\section*{Question: for which parameters does a particle swarm stay together?}

I am setting up a particle-swarm search for superhard candidates among Si--C--N cells. A particle is a list of cell parameters and atomic coordinates, and each component $x$ is updated by
\begin{equation}\label{eq:rule}
v_{t+1}=w v_t+c_1r_{1,t}(p_1-x_t)+c_2r_{2,t}(p_2-x_t),\qquad x_{t+1}=x_t+v_{t+1}.
\end{equation}
Here $p_1$ belongs to the best cell this particle has found, $p_2$ to the best cell of the whole swarm, and the $r_{i,t}$ are uniform random numbers on $[0,1]$. I would like to take $w=0.9$ and $c_1=c_2=2$. My alternative is the ``constriction'' rule with the factor 0.7298.

For which $w$, $c_1$, $c_2$ do the mean and the variance of $x$ settle down, and where does that factor come from? Can this be derived in two independent ways, with the premises of each spelled out?

\section*{Answer}

\subsection*{Premises and result}

Hold $p_1$ and $p_2$ fixed, as they are while no better cell is found. Let $w$ be a real constant, let $c_1$ and $c_2$ be positive constants, and let the starting values $x_0$ and $x_{-1}=x_0-v_0$ be given numbers. The $r_{i,t}$ are independent of each other and from step to step. The component $x$ ranges over the real line and changes by \eqref{eq:rule} alone, with no velocity cap, no wrapping into the cell and no local relaxation. Each component can then be treated by itself. Define
\begin{equation}\label{eq:defs}
\begin{gathered}
C=c_1+c_2,\qquad \phi=\frac C2,\qquad \sigma^2=\frac{c_1^2+c_2^2}{12},\qquad p=\frac{c_1p_1+c_2p_2}{C},\\
d=p_1-p_2,\qquad a=1+w-\phi,\qquad \Delta=(1+w)^2-a^2=\phi\,[2(1+w)-\phi].
\end{gathered}
\end{equation}
Thus $\phi$ and $\sigma^2$ are the mean and the variance of the random gain $c_1r_{1,t}+c_2r_{2,t}$. There are three statements to prove.

\textbf{Mean.} The mean of $x_t$ converges to $p$ from every start if and only if
\begin{equation}\label{eq:mean}
|w|<1,\qquad 0<\phi<2(1+w).
\end{equation}

\textbf{Variance.} Inside this triangle, and for $d\neq0$, the variance is bounded if and only if
\begin{equation}\label{eq:var}
(1+w)\,\sigma^2<(1-w)\,\Delta .
\end{equation}
For $c_1=c_2$ this reads
\begin{equation}\label{eq:cmax}
c_1+c_2<C_{\max}(w)=\frac{24(1-w^2)}{7-5w}.
\end{equation}

\textbf{Constriction.} For a parameter $\Phi>4$ the constricted rule is
\begin{equation}\label{eq:conrule}
v_{t+1}=\chi\Big[v_t+\tfrac12\Phi\,r_{1,t}(p_1-x_t)+\tfrac12\Phi\,r_{2,t}(p_2-x_t)\Big].
\end{equation}
This is \eqref{eq:rule} with $w=\chi$ and $C=\chi\Phi$, so its mean gain is $\phi=\chi\Phi/2$. The factor $\chi$ is defined as the reciprocal of the asymptotic growth factor per step of the unconstricted motion at full gain, that is, of \eqref{eq:conrule} with the prefactor and both random numbers set to 1. The result is
\begin{equation}\label{eq:chi}
\chi=\frac{2}{\big|2-\Phi-\sqrt{\Phi^2-4\Phi}\big|},
\end{equation}
which is 0.7298 at $\Phi=4.1$.

\subsection*{The equations both routes start from}

Insert $v_t=x_t-x_{t-1}$ in \eqref{eq:rule} and split each random number into $\frac12$ and a remainder:
\begin{equation}\label{eq:split}
x_{t+1}=a x_t-w x_{t-1}+\phi p+\eta_t,\qquad
\eta_t=\sum_{i=1}^2c_i\big(r_{i,t}-\tfrac12\big)(p_i-x_t).
\end{equation}
The numbers $r_{i,t}$ are independent of everything drawn before step $t$, so the kick $\eta_t$ has zero mean for any given history. It is therefore uncorrelated with $x_t$, with earlier positions and with earlier kicks. Writing $\langle\cdot\rangle$ for the expectation value, we obtain the mean recurrence
\begin{equation}
\langle x_{t+1}\rangle=(1+w-\phi)\langle x_t\rangle-w\langle x_{t-1}\rangle+\phi p .
\end{equation}
The offset $m_t=\langle x_t\rangle-p$ and the fluctuation $z_t=x_t-\langle x_t\rangle$ obey
\begin{align}
m_{t+1}&=a m_t-w m_{t-1},\label{eq:m}\\
z_{t+1}&=a z_t-w z_{t-1}+\eta_t,\qquad z_0=z_{-1}=0.\label{eq:z}
\end{align}
The unconstricted motion at full gain is \eqref{eq:m} with $w=1$ and $a=2-\Phi$.

Let $V_t=\langle z_t^2\rangle$ be the variance. The two remainders in \eqref{eq:split} are independent and each has variance $1/12$, so
\begin{equation}\label{eq:kick}
\langle\eta_t^2\rangle=\sigma^2V_t+f_t,\qquad
f_t=\frac1{12}\sum_{i=1}^2c_i^2\,(p_i-p-m_t)^2 .
\end{equation}
Since $p_1-p=c_2d/C$ and $p_2-p=-c_1d/C$, a decaying $m_t$ gives
\begin{equation}\label{eq:finf}
f_t\to f_\infty=\frac{c_1^2c_2^2\,d^2}{6C^2}.
\end{equation}

\subsection*{Route 1: eigenvalues of the moment equations}

\textbf{Mean.} All solutions of \eqref{eq:m} decay if and only if both roots of
\begin{equation}
Q(\lambda)=\lambda^2-a\lambda+w
\end{equation}
lie inside the unit circle. If they do, their product $w$ has modulus below 1, and $Q$ is positive at $\lambda=\pm1$. Conversely, suppose $|w|<1$ and $Q(\pm1)>0$. Complex roots have modulus $\sqrt w<1$. Real roots lie both below $-1$, both between $-1$ and $1$, or both above $1$, and $|w|<1$ excludes the first and last cases. With $Q(1)=\phi$ and $Q(-1)=2(1+w)-\phi$, these conditions are \eqref{eq:mean}.

\textbf{Variance.} Introduce $S_t=\langle z_tz_{t-1}\rangle$. Average the square of \eqref{eq:z}, and average its product with $z_t$. With \eqref{eq:kick} the equations close:
\begin{equation}\label{eq:cov}
\begin{pmatrix}V_{t+1}\\S_{t+1}\\V_t\end{pmatrix}
=M\begin{pmatrix}V_t\\S_t\\V_{t-1}\end{pmatrix}+\begin{pmatrix}f_t\\0\\0\end{pmatrix},\qquad
M=\begin{pmatrix}a^2+\sigma^2&-2aw&w^2\\a&-w&0\\1&0&0\end{pmatrix}.
\end{equation}
The characteristic polynomial of $M$ is $P(\lambda)=\lambda^3+b_2\lambda^2+b_1\lambda+b_0$, with
\begin{equation}
b_2=w-a^2-\sigma^2,\qquad b_1=w(a^2-\sigma^2-w),\qquad b_0=-w^3 .
\end{equation}
By the Schur--Cohn--Jury criterion, a real monic cubic has all its roots inside the unit circle if and only if
\begin{equation}
P(1)>0,\qquad P(-1)<0,\qquad |b_0|<1,\qquad J_\pm=1-b_0^2\pm(b_1-b_0b_2)>0 .
\end{equation}
Substitution gives
\begin{align}
P(1)&=(1-w)\Delta-(1+w)\sigma^2,\label{eq:P1}\\
P(-1)&=-(1+w)\big[(1-w)^2+a^2\big]-(1-w)\sigma^2,\\
2J_+&=(1-b_0)P(1)-(1+b_0)P(-1),\\
J_-&=(1-w^2)\big[(1+w^2)^2-a^2w\big]+w(1+w^2)\sigma^2 .
\end{align}
Inside the triangle \eqref{eq:mean} we have $|b_0|<1$ and $P(-1)<0$. Suppose also $P(1)>0$, which is \eqref{eq:var}. Then $J_+>0$ at once, and $J_-$ needs two cases.

For $0\le w<1$, the inequality $a^2<(1+w)^2$ shows that the square bracket in $J_-$ is at least
\begin{equation}
(1+w^2)^2-w(1+w)^2=(1-w)(1-w^3)>0,
\end{equation}
and the last term of $J_-$ is not negative. For $-1<w<0$, the conditions $P(1)>0$ and $\Delta\le(1+w)^2$ give $\sigma^2<1-w^2$. Dropping the non-negative term $-a^2w$ then leaves
\begin{equation}
J_->(1-w^2)(1+w^2)(1+w+w^2)>0 .
\end{equation}
Hence \eqref{eq:var} puts all eigenvalues of $M$ inside the unit circle. Since $f_t\to f_\infty$, the solution of \eqref{eq:cov} converges to the stationary one. The second row gives $S_\infty=aV_\infty/(1+w)$, and the first row, multiplied by $1+w$, becomes
\begin{equation}\label{eq:stat}
P(1)\,V_\infty=(1+w)f_\infty .
\end{equation}

For necessity, suppose $V_t$ is bounded. Then $S_t$ is bounded too, by the Cauchy--Schwarz inequality. Average \eqref{eq:cov} over the first $N$ steps and let $N\to\infty$ along a subsequence on which the averages converge. Shifting the time index changes an average by a term of order $1/N$, so the limits solve the stationary equations, and the averaged variance obeys \eqref{eq:stat}. That average is not negative, and the right side is positive for $d\ne0$. Therefore $P(1)>0$.

For $c_1=c_2$ we have $\sigma^2=C^2/24$, and \eqref{eq:P1} becomes
\begin{equation}\label{eq:P1equal}
P(1)=\frac{C}{24}\big[24(1-w^2)-(7-5w)\,C\big],
\end{equation}
which is positive precisely when \eqref{eq:cmax} holds.

\textbf{Constriction.} With $w=1$ and $a=2-\Phi$, the roots of $Q$ are
\begin{equation}
\lambda_\pm=\tfrac12\Big(2-\Phi\pm\sqrt{\Phi^2-4\Phi}\Big).
\end{equation}
For $\Phi>4$ they are real, negative and distinct, and their product is 1. The growth factor is thus $|\lambda_-|>1$, and $\chi=1/|\lambda_-|$ is \eqref{eq:chi}.

\subsection*{Route 2: an energy balance and a renewal equation}

\textbf{Mean.} Put $D_t=m_{t+1}-m_{t-1}$ and rewrite \eqref{eq:m} as
\begin{equation}
\frac{1+w}{2}\,(m_{t+1}-2m_t+m_{t-1})+\frac{1-w}{2}\,D_t+\phi\,m_t=0 .
\end{equation}
Multiplication by $D_t$ turns the first and third terms into differences between successive steps:
\begin{equation}\label{eq:energy}
\begin{gathered}
H_{t+1}-H_t=-\frac{1-w}{2}\,D_t^2,\\
H_t=\frac\phi4\,(m_t+m_{t-1})^2+\frac{2(1+w)-\phi}{4}\,(m_t-m_{t-1})^2 .
\end{gathered}
\end{equation}
Under \eqref{eq:mean} the energy $H_t$ is not negative and does not increase, so $\sum_tD_t^2$ is finite. The recurrence also gives
\begin{equation}
\Delta\,m_t=a\,w\,D_t-(1+w)D_{t+1},
\end{equation}
with $\Delta>0$. Hence $\sum_tm_t^2$ is finite, and $m_t\to0$.

Conversely, suppose every solution decays. For two solutions $m_t$ and $n_t$, the combination $m_tn_{t-1}-n_tm_{t-1}$ is multiplied by $w$ at each step, so $|w|<1$. Summing \eqref{eq:energy} over all steps gives
\begin{equation}\label{eq:loss}
H_0=\frac{1-w}{2}\sum_{t\ge0}D_t^2 .
\end{equation}
If this sum vanishes, the solution has period 2, and since it decays it is zero. So $H_0$ is positive for every nonzero start. Both coefficients in $H_t$ must then be positive, which completes \eqref{eq:mean}.

\textbf{Response to one kick.} Let $h_k$ solve \eqref{eq:m} with $h_{-1}=0$ and $h_0=1$. Inside the triangle the sums
\begin{equation}
G=\sum_{k\ge0}h_k^2,\qquad G_1=\sum_{k\ge0}h_kh_{k+1}
\end{equation}
converge. Multiplying the recurrence by $h_k$ and summing gives $G_1=aG-wG_1$, so $G_1=aG/(1+w)$. For this solution $D_k=ah_k-(1+w)h_{k-1}$, whence
\begin{equation}
\sum_{k\ge0}D_k^2=a^2G-2a(1+w)G_1+(1+w)^2G=\Delta\,G .
\end{equation}
Its initial energy is $H_0=(1+w)/2$, and \eqref{eq:loss} yields
\begin{equation}\label{eq:G}
G=\frac{1+w}{(1-w)\,\Delta}.
\end{equation}

\textbf{Variance.} By superposition, \eqref{eq:z} is solved by $z_t=\sum_{k=0}^{t-1}h_{t-1-k}\,\eta_k$. The kicks are uncorrelated, so their contributions add in the mean square. With \eqref{eq:kick} this gives the renewal equation
\begin{equation}\label{eq:renewal}
V_t=\sum_{k=0}^{t-1}h_{t-1-k}^2\,\big(\sigma^2V_k+f_k\big).
\end{equation}
A unit of variance at one step thus generates directly a total of $\sigma^2G$ over all later steps. Call $\sigma^2G$ the loop gain.

Let $\sigma^2G<1$, and let $f_{\max}$ be an upper bound of the convergent sequence $f_t$. Induction on \eqref{eq:renewal}, starting from $V_0=0$, gives $V_t\le Gf_{\max}/(1-\sigma^2G)$. The variance is bounded.

Now let $V_t$ be bounded, with upper and lower limits $\overline V$ and $\underline V$. The weights $h_k^2$ are non-negative and summable, so any fixed number of early steps drops out of \eqref{eq:renewal} as $t\to\infty$. This leaves
\begin{equation}\label{eq:limits}
\overline V\le G\,(\sigma^2\overline V+f_\infty),\qquad
\underline V\ge G\,(\sigma^2\underline V+f_\infty).
\end{equation}
For $d\ne0$ the second inequality says $(1-\sigma^2G)\underline V\ge Gf_\infty>0$, which forces $\sigma^2G<1$. By \eqref{eq:G} this is \eqref{eq:var}. The two inequalities together then give $\overline V=\underline V$, so the variance converges to
\begin{equation}\label{eq:Vinf}
V_\infty=\frac{Gf_\infty}{1-\sigma^2G},
\end{equation}
in agreement with \eqref{eq:stat}. For $c_1=c_2$ the loop gain is
\begin{equation}\label{eq:gain}
\sigma^2G=\frac{(1+w)\,C}{6(1-w)\,[4(1+w)-C]} .
\end{equation}
It is below 1 when $C\,[(1+w)+6(1-w)]<24(1-w^2)$, which is \eqref{eq:cmax}.

\textbf{Constriction.} For $w=1$ and $a=2-\Phi$, the ratio $q_t=-h_{t-1}/h_t$ of successive responses obeys
\begin{equation}
q_{t+1}=\frac1{\Phi-2-q_t},\qquad q_0=0 .
\end{equation}
For $\Phi>4$ this map is increasing on $[0,1]$ and sends that interval into $(0,1)$. So $q_t$ rises to a fixed point below 1. That limit is the reciprocal growth factor $\chi$, and it satisfies
\begin{equation}\label{eq:fixed}
\chi+\frac1\chi=\Phi-2 .
\end{equation}
The solution below 1 is $\chi=2/\big(\Phi-2+\sqrt{\Phi^2-4\Phi}\big)$, which is \eqref{eq:chi}.

\subsection*{What this means for your cells}

Take $c_1=c_2$. Then $f_\infty=C^2d^2/96$, and \eqref{eq:stat} with \eqref{eq:P1equal} gives
\begin{equation}\label{eq:spread}
V_\infty=\frac{(1+w)\,C\,d^2}{4(7-5w)\,(C_{\max}-C)} .
\end{equation}
For your choice $C=4$, condition \eqref{eq:cmax} becomes $(2w-1)(3w-1)<0$, or $\frac13<w<\frac12$. The mean converges over the wider range $0<w<1$. At $w=0.9$ the mean therefore converges while the variance is unbounded. There $M$ has the eigenvalue 1.29, which is the asymptotic growth factor per step of the variance of a particle started at rest at $p$.

For the constricted rule, \eqref{eq:fixed} gives $C=\chi\Phi=(1+w)^2$ with $0<w<1$. Then $\phi=(1+w)^2/2<2(1+w)$, so the mean converges for every $\Phi>4$. The variance condition becomes $5w^2-26w+17>0$. Because $\Phi=2+w+1/w$ falls as $w$ rises towards 1, this means
\begin{equation}
w<\frac{13-2\sqrt{21}}{5}=0.7670,\qquad\text{that is,}\qquad \Phi>4.071.
\end{equation}

The table applies \eqref{eq:cmax}, \eqref{eq:gain} and \eqref{eq:spread} to one edge of a model Si--C--N cell, with an assumed separation $d=0.2$~\AA{} between the two best values of that edge. The mean converges in all four rows. The last column is the model's limiting standard deviation of the trial edge length.

The plot below places the four rows of the table in the $(w,C)$ plane for $c_1=c_2$ and $d\neq0$: the mean converges below the line $C=4(1+w)$, but the variance is bounded only below the curve $C_{\max}(w)$. Your choice $w=0.9$, $C=4$ lies well inside the gap between the two, while the same $C$ at $w=0.4$ lies just under the top of the curve. The constricted rule follows $C=(1+w)^2$ and crosses $C_{\max}$ at $w=0.7670$, between the points for $\Phi=4.1$ and $\Phi=4.05$.

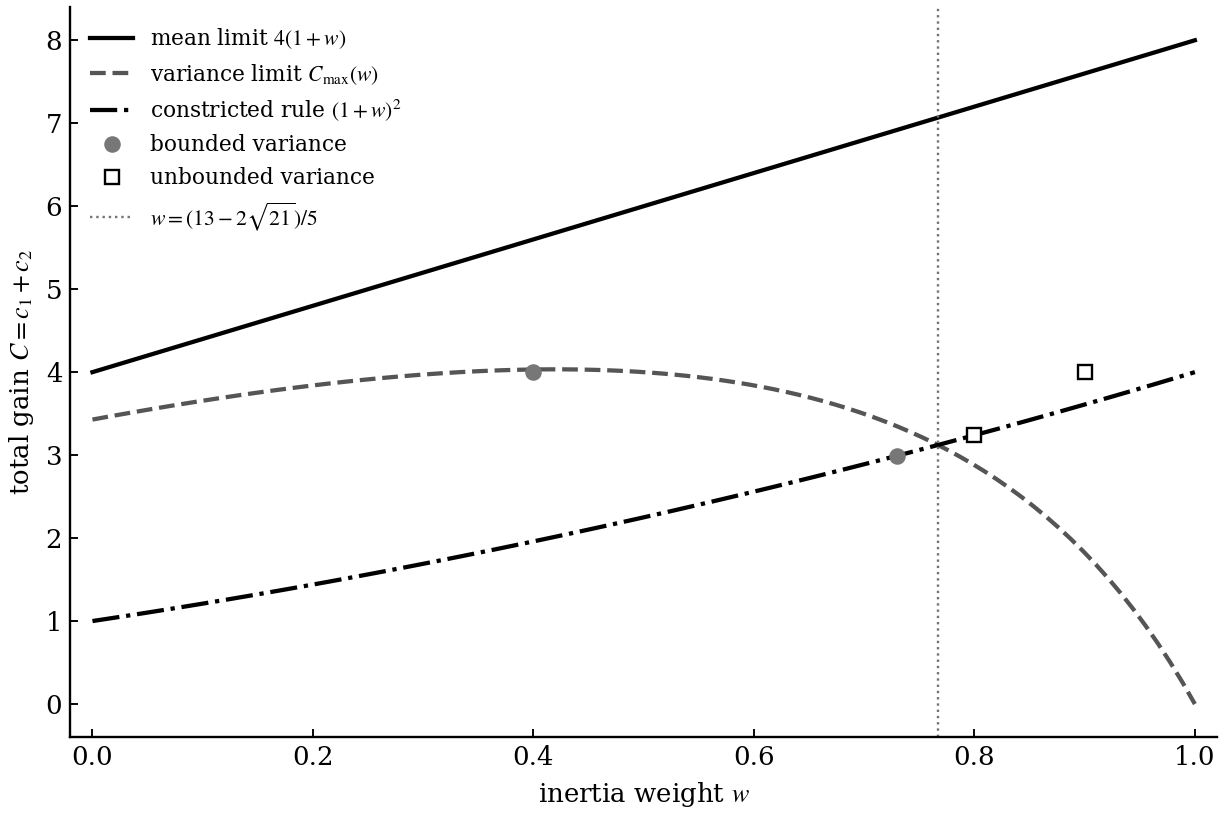

\begin{center}
\begin{tabular}{lccccc}
\hline
Rule & $w$ & $C$ & $C_{\max}$ & $\sigma^2G$ & $\sqrt{V_\infty}$ (\AA)\\
\hline
constricted, $\Phi=4.1$ & 0.7298 & 2.992 & 3.347 & 0.813 & 0.209\\
constricted, $\Phi=4.05$ & 0.8000 & 3.240 & 2.880 & 1.227 & unbounded\\
$c_1=c_2=2$ & 0.9 & 4.000 & 1.824 & 3.519 & unbounded\\
$c_1=c_2=2$ & 0.4 & 4.000 & 4.032 & 0.972 & 0.592\\
\hline
\end{tabular}
\end{center}

\subsection*{What each route assumes}

\textbf{Both routes} use fixed best positions, constant $w$ and $\phi$, the unmodified linear update, and fresh independent random numbers at each step. The uniform distribution enters through its mean $\frac12$ and its variance $\frac1{12}$. The enthalpy or hardness that ranks the cells enters through $p_1$ and $p_2$ alone, so the stability region is the same for every composition and every ranking.

Both proofs that \eqref{eq:var} is necessary use $d\neq0$. For $d=0$ the sufficiency proofs still hold and give $V_\infty=0$, but the strict inequality is no longer necessary for boundedness. For example, with $d=0$ and $w=0$ the quantity $\langle(x_t-p)^2\rangle$ is multiplied by $a^2+\sigma^2=1-P(1)$ at each step, so it stays constant on the boundary $P(1)=0$.

\textbf{Route 1} needs the second moments to close into a finite linear system with a constant matrix, so it uses a constant $\sigma^2$. It takes the Schur--Cohn--Jury criterion as a known theorem, and it treats the variance under the premise \eqref{eq:mean}. In return, the roots of $Q$ and $P$ give the rates at which the moments relax or grow.

\textbf{Route 2} needs uncorrelated kicks, a response that depends on the elapsed time alone, and the non-negativity of every term in \eqref{eq:renewal}. It uses no criterion for the location of roots, and its premises give two extensions.

First, let the variance of the $r_{i,t}$ change from step to step without exceeding $\frac1{12}$, while their mean stays $\frac12$. Then \eqref{eq:renewal} holds as an upper bound, the induction goes through, and $\sigma^2G<1$ remains sufficient for a bounded variance inside the triangle.

Second, for the original rule with $d\ne0$, the triangle need not be assumed. Minimising \eqref{eq:kick} over $m_t$ gives
\begin{equation}
f_t\ge f_{\min}=\frac{c_1^2c_2^2\,d^2}{12(c_1^2+c_2^2)}>0 .
\end{equation}
Equation \eqref{eq:renewal} holds for any $w$ and $\phi$, so $V_t\ge f_{\min}\sum_{k<t}h_k^2$, and a bounded variance forces $h_k\to0$. Every solution of \eqref{eq:m} has the form $m_t=m_0h_t-w\,m_{-1}h_{t-1}$, so every solution then decays. For distinct best positions, a bounded variance therefore implies both \eqref{eq:mean} and \eqref{eq:var}.